ENERGY-INDEPENDENT EUV LIMIT OF BENDING-MAGNET RADIATION

Statement

An electron of total energy E = γmc² moves on a circle of radius R. Let S(ω) be the energy that it radiates in one turn, into all directions, per unit angular frequency, and define the critical frequency by

ω_c = 3γ³c/(2R).   (1)

In the range c/R ≪ ω ≪ ω_c the spectrum tends to

S₀(ω) = [e²/(4πε₀c)] · √3 · 2^(2/3) · Γ(2/3) · [2ωR/(3c)]^(1/3),   (2)

where Γ is Euler's gamma function. The electron energy does not occur in (2): the limit is fixed by the frequency and the bend radius. With the abbreviations

κ = e²/(4πε₀c),   q = ωR/c,   x = ω/ω_c,   (3)

the same result reads

S₀ = 2 · 3^(1/6) Γ(2/3) κ q^(1/3) = 3.252 κ q^(1/3).   (4)

The approach to the limit is one-sided. For q → ∞ at bounded x, the ratio S/S₀ converges to a function G(x) that decreases from G(0) = 1 and obeys

1 − C x^(2/3) ≤ G(x) ≤ 1 − C x^(2/3) + (3/16) x²,   (5)

with C = Γ(1/3)/2^(5/3) = 0.8438.

Premises and conventions

SI units are used. The elementary charge is e, the electron mass is m, and ω is an angular frequency, related to the vacuum wavelength by ω = 2πc/λ.

Premise 1. The electron is a point charge −e on a prescribed circle of radius R, with constant speed βc and γ = (1 − β²)^(−1/2). Recoil and energy loss do not alter this motion. The angular frequency of revolution is ω₀ = βc/R and the period is T = 2π/ω₀.

Premise 2. The field is the classical retarded solution of Maxwell's equations in unbounded vacuum. The radiated power is the Poynting flux through a sphere whose radius tends to infinity, summed over both polarizations.

Premise 3. The frequency satisfies q ≫ 1, and x is bounded. This premise enters in Step 4. The further condition x ≪ 1 enters in Step 5.

A periodic motion radiates at the harmonics ω = nω₀, so that q = nβ. Frequencies are counted as positive: P_n is the time-averaged power in the Fourier components n and −n together, for n = 1, 2, 3, … One turn puts the energy P_n T into the nth line, and neighbouring lines are ω₀ apart. The spectrum per turn is therefore defined as

S(ω) = P_n T/ω₀ = 2πP_n/ω₀².   (6)

A band of width Δω with ω₀ ≪ Δω ≪ ω then receives the energy S Δω per turn.

Proof

Step 1. Power of one harmonic per solid angle

Let r_e(t) be the position of the electron, measured from the centre of the circle, and v(t) its velocity. The current density j = −e v δ³(r − r_e) has period T. It is a sum of terms j_n exp(−inω₀t), where j_n is the average of j exp(inω₀t) over one period.

The retarded vector potential of the component with frequency ω = nω₀ is the volume integral of (μ₀/4π) j_n exp(iωD/c)/D, with D the distance from the source point to the observer. Place the observer at a large distance r in the direction of the unit vector u. For a source point r_e, the distance D tends to r − u·r_e in the phase and may be replaced by r in the denominator. The delta function removes the volume integral, and the part of the potential that falls as 1/r is

A_n = −[μ₀ec/(4πr)] exp(iωr/c) b,

b = (1/T) ∫₀^T (v/c) exp[iω(t − u·r_e/c)] dt.   (7)

To the same order in 1/r the magnetic field is B_n = i(ω/c) u × A_n. The electric field is perpendicular to it and to u, and is c times as large, so the radial Poynting flux is cB²/μ₀. In the time average, products of different harmonics vanish, and the pair n, −n contributes 2c|B_n|²/μ₀. Multiplication by r² gives the power per solid angle:

dP_n/dΩ = [μ₀e²cω²/(8π²)] |u × b|² = [κω²/(2π)] |u × b|².   (8)

The second form follows from μ₀c = 1/(ε₀c) and the definition of κ.

Step 2. Integration over directions

Since u is a unit vector, |u × b|² = |b|² − |u·b|². The exponential in (7) has period T, because ωT = 2πn. Its time derivative is iω(1 − u·v/c) times the exponential itself, and this derivative integrates to zero over a period. Hence

u·b = (1/T) ∫₀^T exp[iω(t − u·r_e/c)] dt.

Write each squared modulus as a double integral over two times t₁ and t₂. With v₁ and v₂ the velocities at these times and d = r_e(t₁) − r_e(t₂) the chord between the two positions,

|u × b|² = (1/T²) ∫₀^T ∫₀^T (v₁·v₂/c² − 1) exp[iω(t₁ − t₂) − iω u·d/c] dt₁ dt₂.   (9)

The direction u now stands in a single exponential. Taking the polar axis along d gives

∫ exp(−iω u·d/c) dΩ = 4π sin(ω|d|/c)/(ω|d|/c).

Let θ = ω₀(t₁ − t₂)/2 be half the angle through which the electron turns between the two times. The geometry of the circle gives

v₁·v₂/c² = β² cos 2θ,   ω(t₁ − t₂) = 2nθ,   ω|d|/c = 2q |sin θ|.

After the integration over directions, the integrand of (9) is thus a function of the single variable θ, with period π. The double time average reduces to an average over −π/2 ≤ θ ≤ π/2. The imaginary part is odd in θ and drops out. The real part is even, so the average equals 2/π times the integral from 0 to π/2. Collecting the factors κω²/(2π), 4π, 2/π and 1/(2q) yields

P_n = [2κω²/(πq)] ∫₀^(π/2) (β² cos 2θ − 1) cos(2nθ) [sin(2q sin θ)/sin θ] dθ.   (10)

Step 3. Separation of the terms that contain γ

Two trigonometric identities split (10). The first is

β² cos 2θ − 1 = −(2β² sin²θ + 1/γ²).

The second is 2 cos(2nθ) sin(2q sin θ) = sin ψ₊ − sin ψ₋, with the phases

ψ₊ = 2nθ + 2q sin θ,   ψ₋ = 2nθ − 2q sin θ.   (11)

Define the two integrals

I₁ = (1/π) ∫₀^(π/2) sin θ (sin ψ₋ − sin ψ₊) dθ,

I₂ = (1/π) ∫₀^(π/2) [(sin ψ₊ − sin ψ₋)/sin θ] dθ.   (12)

Insert (10) into (6) and use ω/ω₀ = n = q/β. The result is S = 2πκq [2I₁ − I₂/(β²γ²)]. With the variable

ζ = q^(2/3)/γ² = (3x/2)^(2/3),

whose second form follows from (1) and (3), this becomes

S = 2πκ q^(1/3) [2q^(2/3) I₁ − ζ I₂/β²].   (13)

Equation (13) rests on Premises 1 and 2 and holds for each harmonic and each speed 0 < β < 1.

Step 4. High harmonics

Let q → ∞ while ζ stays below a fixed bound ζ_max, as Premise 3 requires. Then 1 − β² = ζ q^(−2/3) tends to zero uniformly in ζ, and n ≥ q tends to infinity. The integrals (12) are treated in three parts.

(a) The terms with ψ₊. Take w = θ + β sin θ as the variable of integration, so that ψ₊ = 2nw. The derivative dw/dθ = 1 + β cos θ lies between 1 and 2. Hence θ is a smooth function of w, with derivatives bounded uniformly in β.

In I₁ the factor sin(2nw) is multiplied by a smooth function of w, and one integration by parts shows that the integral is of order 1/n. Its contribution to q^(2/3) I₁ is of order q^(−1/3) and vanishes in the limit.

In I₂ one has dθ/sin θ = [1/w + f(w)] dw with a smooth function f, because w is odd in θ and begins as (1 + β)θ. The part with f is again of order 1/n. The part with 1/w tends to Dirichlet's integral, ∫₀^∞ (sin y/y) dy = π/2. The terms with ψ₊ therefore contribute 1/2 to I₂.

(b) The terms with ψ₋ at small angles. Put θ = s q^(−1/3). From n = q/β and 1 − β = 1/[γ²(1 + β)] it follows that

ψ₋ = 2n(1 − β)θ + 2q(θ − sin θ)
  = 2ζs/[β(1 + β)] + s³/3 + O(s⁵ q^(−2/3)).   (14)

On a fixed interval 0 ≤ s ≤ s₁ this phase converges uniformly to ζs + s³/3. On the same interval q^(2/3) sin θ dθ tends to s ds, and dθ/sin θ tends to ds/s. The factor 1/s causes no divergence, since the phase vanishes in proportion to s at the origin.

(c) The terms with ψ₋ at the remaining angles. These run from θ₁ = s₁ q^(−1/3) to π/2. Let g stand for either amplitude, sin θ or 1/sin θ, and let a prime denote a derivative. If g/ψ₋′ is positive and decreasing, the second mean value theorem for integrals gives

|∫ g sin ψ₋ dθ| ≤ 2g(θ₁)/ψ₋′(θ₁),

because the integral of ψ₋′ sin ψ₋ over any interval is at most 2 in magnitude. Here

ψ₋′ = 2n(1 − β cos θ) ≥ 2q(1 − cos θ).

For g = 1/sin θ the quotient decreases, since sin θ and ψ₋′ both increase. For g = sin θ its derivative has the sign of cos θ − β, which is negative where sin θ > 1/γ = √ζ q^(−1/3). This condition is met on the whole interval once s₁ > √ζ_max and q is large enough.

The remainder of πq^(2/3) I₁ is thus bounded by q^(−1/3) cot(θ₁/2), which tends to 2/s₁. The remainder of πI₂ is bounded by 1/[q sin θ₁ (1 − cos θ₁)], which tends to 2/s₁³. Neither bound contains ζ, and both vanish as s₁ → ∞. The same theorem, applied to the limiting integrals over s, shows that they converge uniformly in ζ.

Now let first q and then s₁ tend to infinity. The three parts combine to give, uniformly for ζ ≤ ζ_max,

q^(2/3) I₁ → (1/π) ∫₀^∞ s sin(ζs + s³/3) ds,

I₂ → M(ζ) = 1/2 − (1/π) ∫₀^∞ [sin(ζs + s³/3)/s] ds.   (15)

Both limits can be expressed through the Airy function,

Ai(ζ) = (1/π) ∫₀^∞ cos(ζs + s³/3) ds.

Its standard properties are used from here on. It solves Ai″ = ζ Ai. For ζ ≥ 0 it is positive, its derivative is negative, and both vanish faster than any power of 1/ζ at infinity. Its integral from 0 to ∞ is 1/3.

Uniform convergence permits differentiation under the integral sign. The first limit in (15) is therefore −Ai′(ζ), and the second satisfies M′ = −Ai. At ζ = 0 the substitution y = s³/3 turns the integral in M into one third of Dirichlet's integral, so M(0) = 1/2 − 1/6 = 1/3. It follows that M(ζ) is the integral of Ai from ζ to ∞. With β → 1, equation (13) takes the limiting form

S = 2πκ q^(1/3) H(ζ),   H(ζ) = −2Ai′(ζ) − ζ M(ζ).   (16)

Step 5. Frequencies far below the critical frequency

The condition x → 0 is the same as ζ → 0. The function H is continuous and the convergence in Step 4 is uniform, so the limits q → ∞ and ζ → 0 may be taken in either order or together. At ζ = 0 one has H(0) = 2a, where

a = −Ai′(0) = (1/π) ∫₀^∞ s sin(s³/3) ds.

The substitution y = s³/3 gives s ds = (3y)^(−1/3) dy. Euler's integral

∫₀^∞ y^(p−1) sin y dy = Γ(p) sin(πp/2),   0 < p < 1,

applies with p = 2/3, and sin(π/3) = √3/2. Thus

a = 3^(−1/3) Γ(2/3) √3/(2π) = 3^(1/6) Γ(2/3)/(2π).   (17)

Inserting H(0) = 2a into (16) gives

S₀ = 4πa κ q^(1/3) = 2 · 3^(1/6) Γ(2/3) κ q^(1/3),

which is (4). Because √3 · 2^(2/3) · (2/3)^(1/3) = 2 · 3^(1/6), it is also (2).

The disappearance of γ can be read from (13) and (14). The electron energy enters through the weight of I₂ and through the linear term of the phase, which arises from the speed deficit 1 − β. Both are proportional to ζ. The cubic term of the phase comes from 2q(θ − sin θ), which is ω/c times the difference between the arc 2Rθ and the chord 2R sin θ. This term is geometric, and it reaches order one at θ of order q^(−1/3). For ζ ≪ 1 the linear term is still small at that angle, so the value of the integral is set by the geometry of the orbit.

Step 6. Bounds on the approach to the limit

By (16), the ratio S/S₀ converges to G = H(ζ)/(2a). Differentiate H, using Ai″ = ζ Ai and M′ = −Ai:

H′ = −ζ Ai − M,   H″ = −ζ Ai′.   (18)

Since Ai and M are positive, H′ is negative. Hence G decreases from 1, and it stays positive because H vanishes at infinity. At the origin H′(0) = −1/3, and Taylor's theorem with the integral remainder gives

H(ζ) = 2a − ζ/3 + ∫₀^ζ (ζ − y) y [−Ai′(y)] dy.   (19)

For y ≥ 0 the function −Ai′(y) is positive, and it decreases because Ai″ = y Ai ≥ 0. It therefore lies between 0 and a. The integral of (ζ − y)y from 0 to ζ is ζ³/6, so the remainder lies between 0 and aζ³/6. Division by 2a yields

1 − ζ/(6a) ≤ G ≤ 1 − ζ/(6a) + ζ³/12.

Now put ζ = (3x/2)^(2/3). The last term becomes (3/16)x². The reflection formula Γ(1/3)Γ(2/3) = 2π/√3 turns (17) into 1/a = 3^(1/3) Γ(1/3), so that

ζ/(6a) = Γ(1/3) x^(2/3)/2^(5/3) = C x^(2/3).

This proves (5) and completes the proof of the statement.

Consequences

Dependence on the electron energy. At fixed ω and R the variable ζ is proportional to 1/γ². As the energy rises, the spectrum (16) therefore rises monotonically towards S₀. Its logarithmic sensitivity follows from (18):

η = ∂ ln S/∂ ln E = −2ζH′/H = 2ζ(ζ Ai + M)/H.   (20)

For small x this tends to 2C x^(2/3), which vanishes in the limit. The independence of energy refers to a fixed radius. In a fixed bending field B the radius is R = γβmc/(eB), and for β → 1 the limit S₀ then grows as E^(1/3).

Total loss per turn. From q = γ³ζ^(3/2) one finds q^(1/3) dq = (3/2)γ⁴ζ dζ. The integral of (16) over all frequencies is thus 3πκ(c/R)γ⁴ times the integral of ζH from 0 to ∞. Repeated integration by parts, with (18) and the Airy equation, gives

∫₀^∞ ζH dζ = (1/6) ∫₀^∞ ζ³H″ dζ = (2/3) ∫₀^∞ ζ³ Ai dζ = (4/3) ∫₀^∞ Ai dζ = 4/9.

The loss per turn is then (4π/3)κcγ⁴/R, the value that Liénard's formula for circular motion gives for β → 1. Its growth as γ⁴ comes from the extension of the spectrum: the width scales as ω_c ∝ γ³, and the height at fixed x scales as q^(1/3) ∝ γ.

Photon flux of a stored beam. Let N electrons circulate with independent, uniformly distributed starting azimuths, so that the beam current is I_b = Ne/T. An electron that leads by an angle χ has its amplitude (7) multiplied by exp(−inχ). The mean of this factor is zero, so the cross terms between different electrons vanish on average and the powers add.

A rotation of u about the axis of the circle changes |u × b| in the same way as a shift of the starting azimuth, that is, not at all. An aperture that accepts an azimuthal angle Δφ and all elevations therefore receives the fraction Δφ/(2π) of the power. Dividing the energy in a band Δω by the photon energy ħω gives the photon rate

Φ = (I_b/e) (Δφ/2π) (S/ħ) (Δω/ω).   (21)

Here S/ħ is the number of photons per electron, per turn and per unit relative bandwidth. Since κ/ħ is the fine-structure constant α, its limit is S₀/ħ = 3.252 α q^(1/3).

Numerical illustration

A ring with E = 1 GeV supplies light of wavelength λ = 30 nm for an out-of-band calibration. The ring is modelled as a circle with an assumed radius R = 2.5 m. Also assumed are a beam current of 100 mA, an azimuthal acceptance of 0.001 rad with all elevations collected, and a relative bandwidth of 0.1 %. The results are those of this model.

The Lorentz factor is γ = 1957. The photon energy is ħω = 41.3 eV, and the critical energy from (1) is ħω_c = 887 eV. The parameters of the derivation are

q = 5.24 × 10⁸,   x = 0.0466,   ζ = 0.170.

The frequency thus lies far above c/R and below one tenth of ω_c. The band contains about 5.2 × 10⁵ harmonics, so the condition Δω ≫ ω₀ is met.

The energy-independent limit (2) is

S₀ = 2.02 × 10⁻³³ J s,   S₀/ħ = 19.1.

With this value, (21) gives 1.90 × 10¹² photons per second, the rate that the model approaches from below as the electron energy is raised at fixed radius and current.

At the actual energy, the bounds (5) place G between 0.8908 and 0.8912. Evaluation of (16) gives G = 0.8912, so that

S = 1.80 × 10⁻³³ J s,   Φ = 1.69 × 10¹² photons per second.

The flux at 30 nm lies 10.9 % below the limit. The sensitivity (20) is η = 0.242: to first order, an error of 1 % in the electron energy changes the calibration flux by 0.24 %. Doubling the electron energy at the same radius and current multiplies the total loss per turn by 2⁴ = 16, whereas it raises the flux at 30 nm by 9.1 %, to within 2.7 % of the energy-independent limit.

The electron energy E is varied in the plot, which shows the flux (21) at λ = 30 nm and R = 2.5 m for a current of 100 mA, with the same acceptance and bandwidth as above. The flux rises monotonically and levels off towards the energy-independent limit of 1.90 × 10¹² photons per second. The two bounds from (5) enclose it throughout and separate visibly only at the lowest energies, where x is no longer small.

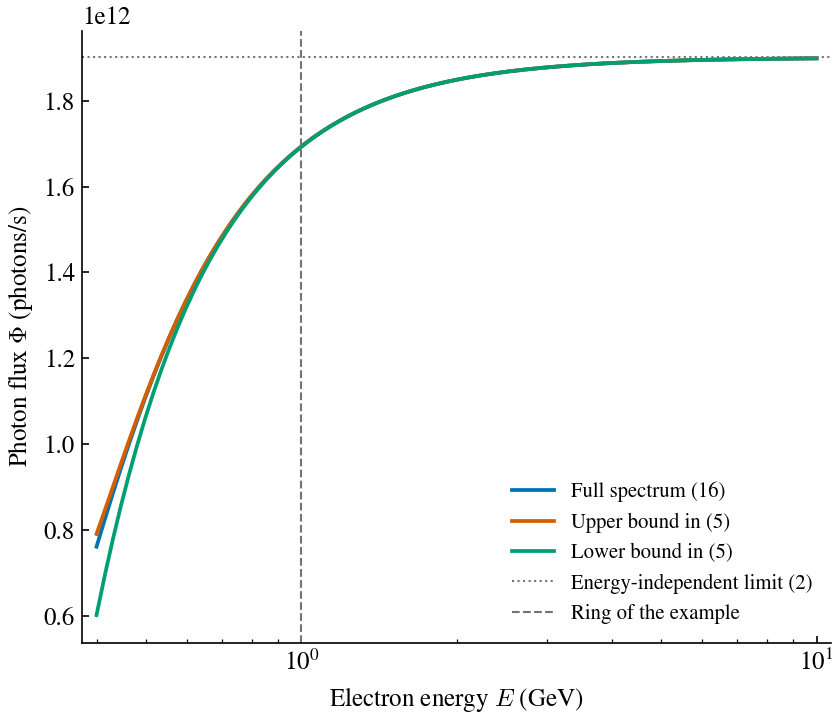

